# Appendix: The plateau assumption in the rate constant from the transition path ensemble

## A.1 Where the assumption enters

Let $r$ be the distance between a Na⁺ and a Cl⁻ ion in water. The contact pair is the region $A$, $r<a$. The dissociated pair is the region $B$, $r>b$, and the interval $a<r<b$ is the gap $G$. Their indicator functions are $h_A$, $h_B$ and $h_G$. Angular brackets denote equilibrium averages, with $p_A=\langle h_A\rangle$ and $p_B=\langle h_B\rangle$. The probability of finding the pair in $B$ at time $t$, given that it was in $A$ at time zero, is

$$C(t)=\frac{\langle h_A(0)\,h_B(t)\rangle}{p_A}. \tag{A1}$$

Consider paths of length $T$, and let $H_B$ equal 1 for a path that visits $B$ during $[0,T]$ and 0 otherwise. The transition path ensemble, with averages $\langle\cdots\rangle_{AB}$, consists of the paths that start in $A$ and have $H_B=1$. A path that is in $B$ at a time $t\le T$ has visited $B$, so $h_B(t)H_B=h_B(t)$ and

$$\langle h_B(t)\rangle_{AB}=\frac{\langle h_A(0)\,h_B(t)\,H_B\rangle}{\langle h_A(0)\,H_B\rangle}=\frac{p_A}{\langle h_A(0)\,H_B\rangle}\,C(t). \tag{A2}$$

The factor in front of $C(t)$ does not depend on $t$. Dividing Eq. (A2) by its value at a second time $t'\le T$ with $C(t')>0$, and differentiating, gives

$$k(t)\equiv\frac{dC}{dt}=\frac{d\langle h_B(t)\rangle_{AB}/dt}{\langle h_B(t')\rangle_{AB}}\,C(t'),\qquad C(t')=\int_B P(r,t')\,dr. \tag{A3}$$

Here $P(r,t')=\langle h_A(0)\,\delta(r-r(t'))\rangle/p_A$ is the distribution of end points, which path umbrella sampling assembles from overlapping windows in $r$.

No statement about time scales has been used so far. One enters when $k(t)$ is identified with the rate constant $k_{AB}$. This step assumes a plateau: a range of times that are long compared with the relaxation inside each region and short compared with the reaction time. Since $k(t)$ depends on neither $T$ nor $t'$, the error of the identification at a given $t$ is unaffected by their choice and by the number of paths sampled. We now keep the ratio of the two time scales to first order.

## A.2 Dynamics and reference rate

We take $r$ to perform overdamped diffusion, with a constant relative diffusion coefficient $D$, in a potential of mean force $W(r)$. The water acts through $D$ and $W$. Reflecting walls stand at $r_0<a$ and at the cell radius $R>b$. With $\beta$ the inverse thermal energy and $Z$ a normalising constant, the equilibrium density and the generator of the motion are

$$\rho(r)=\frac{r^2e^{-\beta W(r)}}{Z},\qquad L\phi=\frac{1}{\rho}\,(D\rho\,\phi')', \tag{A4}$$

where a prime on a function denotes $d/dr$ and $\phi'=0$ at both walls. Integration by parts gives $-\langle\phi_1L\phi_2\rangle=\langle D\phi_1'\phi_2'\rangle$, so $L$ is self-adjoint with weight $\rho$.

The committor $q(r)$ is the probability of reaching $B$ before $A$. It equals 0 in $A$ and 1 in $B$, and it solves $Lq=0$ in the gap, where therefore

$$q'=\frac{\nu}{D\rho},\qquad \frac1\nu=\int_a^b\frac{dr}{D\rho}. \tag{A5}$$

Write $w_B=\langle q\rangle$ and $w_A=1-w_B$. We define $k_{AB}$ as the inverse of the mean first-passage time from $a$ to $b$. The first-passage formula for one-dimensional diffusion, Eq. (A5) and an integration by parts give

$$\frac1{k_{AB}}=\int_a^b\frac{dr}{D\rho(r)}\int_{r_0}^r\rho(s)\,ds=\frac{w_A}{\nu}. \tag{A6}$$

In the same way $k_{BA}=\nu/w_B$. The sum of the two rates is

$$\lambda_0=k_{AB}+k_{BA}=\frac{\nu}{w_Aw_B}. \tag{A7}$$

## A.3 Spectrum and small parameter

Apart from the constant function, $-L$ has normalised eigenfunctions $\psi_n$ with eigenvalues $0<\lambda_1<\lambda_2<\cdots$. Set $A_n=\langle h_A\psi_n\rangle$ and $B_n=\langle h_B\psi_n\rangle$. Expanding both indicator functions in this basis gives

$$C(t)=p_B+\frac1{p_A}\sum_{n\ge1}A_nB_ne^{-\lambda_nt},\qquad k(t)=\sum_{n\ge1}K_ne^{-\lambda_nt},\qquad K_n=-\frac{\lambda_nA_nB_n}{p_A}. \tag{A8}$$

The function $\lambda e^{-\lambda t}$ decreases with $\lambda$ for $\lambda t\ge1$. For $t\ge1/\lambda_{N+1}$, the Cauchy–Schwarz inequality therefore bounds the terms beyond the first $N$:

$$\Big|\sum_{n>N}K_ne^{-\lambda_nt}\Big|\le\frac{\sqrt{\sigma_A\sigma_B}}{p_A}\,\lambda_{N+1}e^{-\lambda_{N+1}t}. \tag{A9}$$

By Parseval's identity, $\sigma_A=\sum_{n>N}A_n^2=p_A(1-p_A)-\sum_{n=1}^NA_n^2$, and likewise for $\sigma_B$.

To order the expansion, multiply $e^{-\beta W}$ in the gap by a factor $\eta$. This raises the barrier by $\beta^{-1}\ln(1/\eta)$ and leaves the shape of $W$ within each region unchanged. As $\eta\to0$, $p_A$ and $p_B$ tend to nonzero limits, while $\nu$, $\lambda_0$ and $\langle h_G\rangle$ are of order $\eta$.

The function $f=q-w_B$ has zero mean and $\langle Df'^2\rangle=\nu$. Rayleigh's principle then gives $\lambda_1\le\nu/\langle f^2\rangle$, so $\lambda_1$ is at most of order $\eta$. For $\lambda_2$, note that some combination of the constant, $\psi_1$ and $\psi_2$ vanishes at both $a$ and $b$. Its Rayleigh quotient is at most $\lambda_2$ and at least $\mu$, the lowest eigenvalue of $-L$ with absorbing conditions at $a$ and $b$. These conditions decouple the three regions, so $\mu$ is independent of $\eta$. Thus $\lambda_2\ge\mu$, and an expansion in $\eta$ is an expansion in the ratio of the time scales.

## A.4 The first correction

Let $\psi$ be the multiple of $\psi_1$ with $\psi(b)-\psi(a)=1$. Multiplying $-L\psi=\lambda_1\psi$ by $f$, averaging and using Eq. (A5) gives

$$\lambda_1\langle f\psi\rangle=\langle Dq'\psi'\rangle=\nu. \tag{A10}$$

Because $\langle\psi\rangle=0$, we can write

$$\psi=f+\chi-\langle\chi\rangle,\qquad \chi(a)=\chi(b)=0. \tag{A11}$$

Inside each region $Lf=0$, so $-L\chi=\lambda_1\psi$ there. With the conditions at $a$ and $b$, the inverse of $-L$ has norm $1/\mu$, so $\chi$ is of order $\eta$. At leading order $\psi=f$ and $\langle f^2\rangle=w_Aw_B$, and Eq. (A10) gives $\lambda_1=\lambda_0$.

Since $f=-w_B$ in $A$ and $f=w_A$ in $B$, the first-order solution is

$$\chi=-\lambda_0w_B\,\theta_A(r)\ \text{ in }A,\qquad \chi=\lambda_0w_A\,\theta_B(r)\ \text{ in }B. \tag{A12}$$

Here $\theta_A$ and $\theta_B$ solve $-L\theta=1$ and vanish at $a$ and $b$, respectively. They are the mean times needed to reach the border of the region from a point inside it. Integrating $-L\theta=1$ from the wall, and then averaging over the region by parts, gives their equilibrium means:

$$\tau_A=\frac1{p_A}\int_{r_0}^a\frac{dr}{D\rho}\Big(\int_{r_0}^r\rho\,ds\Big)^2,\qquad \tau_B=\frac1{p_B}\int_b^R\frac{dr}{D\rho}\Big(\int_r^R\rho\,ds\Big)^2. \tag{A13}$$

The gap has a weight of order $\eta$, so its part of $\chi$ contributes to averages at second order. Through $q$ it contributes at first order, by way of two times that are independent of $\eta$:

$$\tau_{\rm tp}=\frac{\langle q(1-q)\rangle}{\nu},\qquad \tau_G=\frac{\langle h_G\,q\rangle}{\nu}. \tag{A14}$$

The first is the mean duration of a transition path in transition-path theory. These definitions and Eq. (A7) give

$$\langle f^2\rangle=w_Aw_B(1-\lambda_0\tau_{\rm tp}),\qquad p_B=w_B(1-\lambda_0w_A\tau_G). \tag{A15}$$

In terms that are already of first order, $p_A$ and $p_B$ may be replaced by $w_A$ and $w_B$. With $\bar\tau=w_B\tau_A+w_A\tau_B$, Eq. (A12) then yields $\langle\chi\rangle=\lambda_0w_Aw_B(\tau_B-\tau_A)$ and $\langle f\chi\rangle=\lambda_0w_Aw_B\bar\tau$. To first order, the required averages are

$$\begin{aligned}
\langle f\psi\rangle&=w_Aw_B\,[1+\lambda_0(\bar\tau-\tau_{\rm tp})],\\
\langle\psi^2\rangle&=w_Aw_B\,[1+\lambda_0(2\bar\tau-\tau_{\rm tp})],\\
\langle h_A\psi\rangle&=-p_Aw_B\,(1+\lambda_0\bar\tau),\\
\langle h_B\psi\rangle&=p_Bw_A\,(1+\lambda_0\bar\tau).
\end{aligned} \tag{A16}$$

The first line, inserted in Eq. (A10), fixes the slow eigenvalue. The other three fix its amplitude, $K_1=-\lambda_1\langle h_A\psi\rangle\langle h_B\psi\rangle/(p_A\langle\psi^2\rangle)$:

$$\lambda_1=\lambda_0\,[1+\lambda_0(\tau_{\rm tp}-\bar\tau)],\qquad K_1=\lambda_1p_B\,(1+\lambda_0\tau_{\rm tp}). \tag{A17}$$

Using Eq. (A15) for $p_B$ and $\lambda_0w_B=k_{AB}$, we obtain $K_1=k_{AB}(1+\lambda_0t_0)$ with

$$t_0=2\tau_{\rm tp}-w_B\tau_A-w_A\tau_B-w_A\tau_G. \tag{A18}$$

Expanding $e^{-\lambda_1t}$ at fixed $t$ gives the result:

$$\boxed{\frac{k(t)}{k_{AB}}=1-\lambda_0\,(t-t_0)+\Delta(t)+O(\eta^2)} \tag{A19}$$

Here $\Delta(t)=k_{AB}^{-1}\sum_{n\ge2}K_ne^{-\lambda_nt}$ is the transient carried by the fast modes. By Eq. (A16), $\sigma_A$ and $\sigma_B$ are of order $\eta$ for $N=1$, as is $k_{AB}$. Equation (A9) therefore bounds $\Delta$ by a decaying exponential whose prefactor stays finite as $\eta\to0$. Taking $\eta\to0$ first and then $\mu t\gg1$ recovers the plateau, $k(t)=k_{AB}$.

The premises of Eq. (A19) are reversible diffusion in $r$, a finite cell, a gap of small equilibrium weight, $\lambda_0\ll\mu$, $\lambda_0t\ll1$ and $t\le T$.

The correction has two parts. The term $-\lambda_0t$ also follows from the two-state equation $dC/dt=k_{AB}(1-C)-k_{BA}C$ with $C\simeq k_{AB}t$ on the right: it describes the depletion of $A$ and the return from $B$. The term $\lambda_0t_0$ contains the finite times spent in crossing the gap and in moving through $A$ and $B$.

The first part can be removed with the same path data and the equilibrium population $p_B$. Once the fast modes have decayed, Eq. (A8) gives

$$\frac{k(t)}{1-C(t)/p_B}=\lambda_1p_B=k_{AB}\,[1+\lambda_0(t_0-\tau_{\rm tp})+O(\eta^2)]. \tag{A20}$$

The product $\lambda_1p_B$ is the rate constant defined by relaxation to equilibrium, and it differs from the first-passage rate at first order. If it is adopted as the reference rate, Eq. (A17) shows that Eq. (A19) holds with $t_0$ replaced by $\tau_{\rm tp}$.

## A.5 Size of the correction for a model NaCl pair

We represent the pair by a stepped potential: $\beta W=-u_A$ in the contact well $A$, $\beta W=u_G$ on the barrier $G$, and $W=0$ in $B$. All parameters in the following table are assumed, and the results are those of this model.

| Assumed parameter | Value |
|---|---|
| Inner wall $r_0$ | 2.5 Å |
| Border $a$ of the contact well | 3.2 Å |
| Border $b$ of the dissociated region | 4.2 Å |
| Cell radius $R$ | 8 Å |
| Well depth $u_A$ | 2 |
| Barrier height $u_G$ | 3 |
| Relative diffusion coefficient $D$ | 3 × 10⁻⁵ cm²/s |

In the gap $q=b(r-a)/[r(b-a)]$, and Eqs. (A5) and (A14) become

$$\nu=\frac{D\,ab\,e^{-u_G}}{Z\,(b-a)},\qquad \tau_{\rm tp}=\frac{(b-a)^2}{6D},\qquad \tau_G=\frac{(b-a)^2(a+2b)}{6Da}. \tag{A21}$$

The model has $w_A$ = 0.225, a contact-pair lifetime $1/k_{AB}$ = 212 ps and a reaction time $1/\lambda_0$ = 164 ps. The four short times are $\tau_{\rm tp}$ = 0.556 ps, $\tau_G$ = 2.01 ps, $\tau_A$ = 0.428 ps and $\tau_B$ = 31.0 ps. Equation (A18) gives $t_0$ = −6.64 ps. Its largest term in magnitude is $w_A\tau_B$ = 6.97 ps, which comes from the diffusion of the separated ions through the cell. Because $t_0$ is negative, both parts of the correction lower the slope. The offset lowers it by 4.0% of $k_{AB}$, and each picosecond of $t$ by a further 0.61%.

The same model can be solved without expanding in $\eta$. Within a region that begins at $r_1$, the solution of $-L\psi=D\kappa^2\psi$ is

$$\psi(r)=\frac1r\Big\{r_1\psi(r_1)\cos\kappa(r-r_1)+\big[\psi(r_1)+r_1\psi'(r_1)\big]\frac{\sin\kappa(r-r_1)}{\kappa}\Big\}. \tag{A22}$$

We start from $\psi'(r_0)=0$ and keep $\psi$ and $e^{-\beta W}\psi'$ continuous at $a$ and $b$. The positive roots $\kappa_n$ of $\psi'(R)=0$ give $\lambda_n=D\kappa_n^2$, and Eq. (A8) gives the amplitudes. The two longest relaxation times are $1/\lambda_1$ = 171 ps and $1/\lambda_2$ = 4.44 ps.

The table compares three values of $k(t)/k_{AB}$: the first-order expression, the unexpanded slow mode, and the sum of the first four modes. By Eq. (A9), the modes beyond the fourth change the last column by at most 5.6 × 10⁻⁴ at these times.

| $t$ (ps) | $1-\lambda_0(t-t_0)$ | $K_1e^{-\lambda_1t}/k_{AB}$ | Four modes |
|---|---|---|---|
| 3 | 0.941 | 0.943 | 0.952 |
| 5 | 0.929 | 0.932 | 0.938 |
| 10 | 0.899 | 0.905 | 0.907 |
| 20 | 0.838 | 0.854 | 0.854 |

At the earliest time, the difference between the first-order value and the four-mode sum comes mainly from the transient $\Delta$. At the latest time it comes mainly from higher orders in the slow mode. Raising the barrier suppresses those orders and isolates the coefficient $t_0$. For an assumed $u_G$ = 9, the unexpanded solution gives $(K_1/k_{AB}-1)/\lambda_0$ = −6.62 ps, and Eq. (A18) gives −6.62 ps.

For the model pair with $u_G$ = 3, the slope of Eq. (A3) lies below the first-passage rate by 4.8% when read at 3 ps and by 15% when read at 20 ps. The first-order correction predicts 5.9% and 16%. Dividing by $1-C(t)/p_B$ removes the drift at late times and leaves a constant deficit of 4.3%, for which the first-order form of Eq. (A20) gives 4.4%.

Compared with the plateau $k(t)=k_{AB}$, the four-mode slope plotted for $u_G$ = 3 is already low at 3 ps and falls steadily up to 20 ps. It merges with the slow mode as the transient $\Delta$ decays, while the first-order line runs slightly below both. The slope divided by $1-C(t)/p_B$ does level off, but at $\lambda_1p_B$ = 0.957 $k_{AB}$.

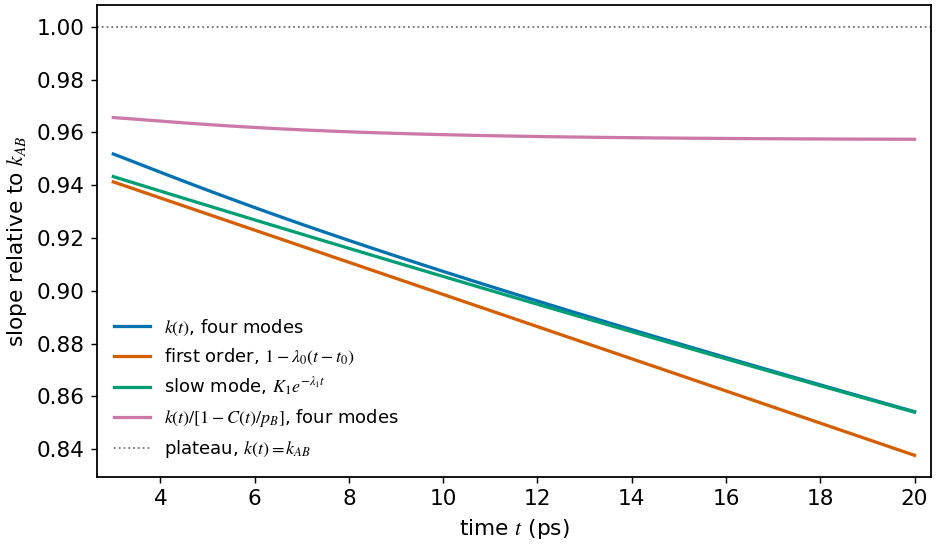

